# Edge intensity through focus at small $\sigma$

**Setting.** ArF scanner, $\lambda$ = 193 nm, $\sigma$ = 0.1, assumed dry NA = 0.75. Wanted: intensity at the geometric edge, relative to the clear field, in focus and at $z$ = 200 nm defocus.

**Model.** Scalar imaging; thin mask, clear for $x>0$, opaque for $x<0$; uniform disc source. Pupil coordinates are in units of NA$/\lambda$, lengths in $\lambda/$NA. Inside the unit circle the pupil is
$$P(f,q)=e^{iW(f^2+q^2)},\qquad W=\pi\,\mathrm{NA}^2z/\lambda,$$
and outside it is zero. Source point: $(s,q)$. Line response: $h_q(x)=\int P(f,q)\,e^{2\pi ifx}\,df$, even in $x$.

## Wrong attempt

1. Source point $(s,q)$ gives the edge amplitude $E=\int_0^\infty h_q(x)\,e^{2\pi isx}\,dx$.
2. $h_q$ is even, so $E$ is half the full-line integral: $E=P(s,q)/2$.
3. $|P|=1$, so every source point gives $1/4$.

**Wrong answer:** exactly $1/4$ at this $\sigma$, at any defocus.

## Symptom

Take $W=0$ and the source point $(\sigma,0)$. Then $h_0=\sin(2\pi x)/(\pi x)$, and the integral in line 1 gives
$$E=\frac12+\frac{i}{\pi}\,\mathrm{artanh}\,\sigma .$$
The intensity is 0.25102, not $1/4$.

## Faulty line

Line 2. The integrand is $h_q(x)\,e^{2\pi isx}$, which is not even for $s\neq0$. Its odd part, $i\,h_q\sin(2\pi sx)$, vanishes over the full line but not over the half line.

## Mended derivation

The edge spectrum is $\tfrac12\delta(u)+\mathrm{PV}\,\dfrac{1}{2\pi iu}$. With $b=\sqrt{1-q^2}$,
$$E=\frac{P(s,q)}2+\frac1{2\pi i}\,\mathrm{PV}\!\int_{-b}^{b}\frac{P(f,q)}{f-s}\,df .$$

Fold $f\to-f$ and split off the value at $f=s$:
$$\frac{E}{P(s,q)}=\frac12+\frac{iK}{\pi},$$
$$K=\mathrm{artanh}\frac sb-s\int_0^b\frac{e^{iW(f^2-s^2)}-1}{f^2-s^2}\,df .$$

$K$ is odd in $s$. The cross term $-\mathrm{Im}\,K/\pi$ therefore cancels between $s$ and $-s$:
$$\frac{I(0)}{I_{\rm clear}}=\frac14+\frac{\langle|K|^2\rangle}{\pi^2}.$$

For small $\sigma$, $K=sA+$ cubic terms. Integration by parts gives
$$A=1-\int_0^1\frac{e^{iWf^2}-1}{f^2}\,df=e^{iW}-2iW\int_0^1e^{iWf^2}df .$$

With $\langle s^2\rangle=\sigma^2/4$,
$$\boxed{\frac{I(0)}{I_{\rm clear}}=\frac14+\frac{\sigma^2|A|^2}{4\pi^2}+O(\sigma^4)}$$

In focus $A=1$. At the stated defocus $W$ = 1.83 rad and $|A|^2$ = 4.9, so the edge value depends on focus.

The edge intensity starts out flat at focus and then climbs with defocus, pulling away from the constant $1/4$ of the wrong answer. Plotted is the boxed result to order $\sigma^2$ against $z$, with $\sigma$ = 0.1, $\lambda$ = 193 nm and NA = 0.75 held fixed.

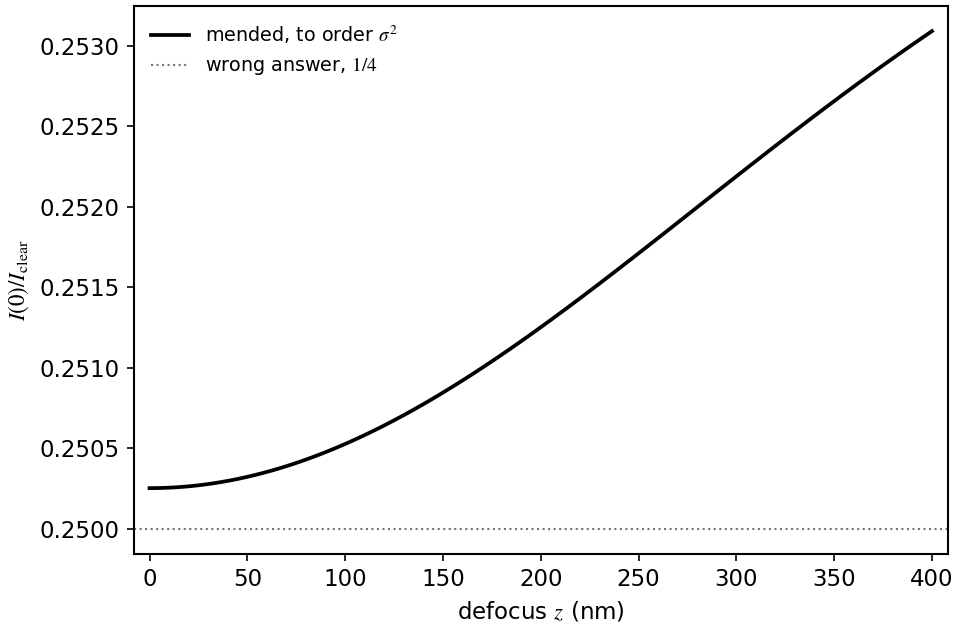

**The two limits.**

- Coherent, on-axis: $s=q=0$, so $K=0$ and the value is $1/4$ at any defocus.
- Fully incoherent: the intensity is the half-line integral of $\int|h(x,y)|^2dy$ divided by its full-line integral. This function is even in $x$, so the value is $1/2$ at any defocus.

## Size of the error

To order $\sigma^2$, in this model:

| | Excess over $1/4$ | Excess as a share of $1/4$ |
|---|---|---|
| In focus | 2.5 × 10⁻⁴ | 0.10 % |
| At 200 nm | 0.0013 | 0.50 % |

The wrong answer is too low in both rows. It also predicts no change between them, whereas the edge intensity rises by 0.0010 of the clear field.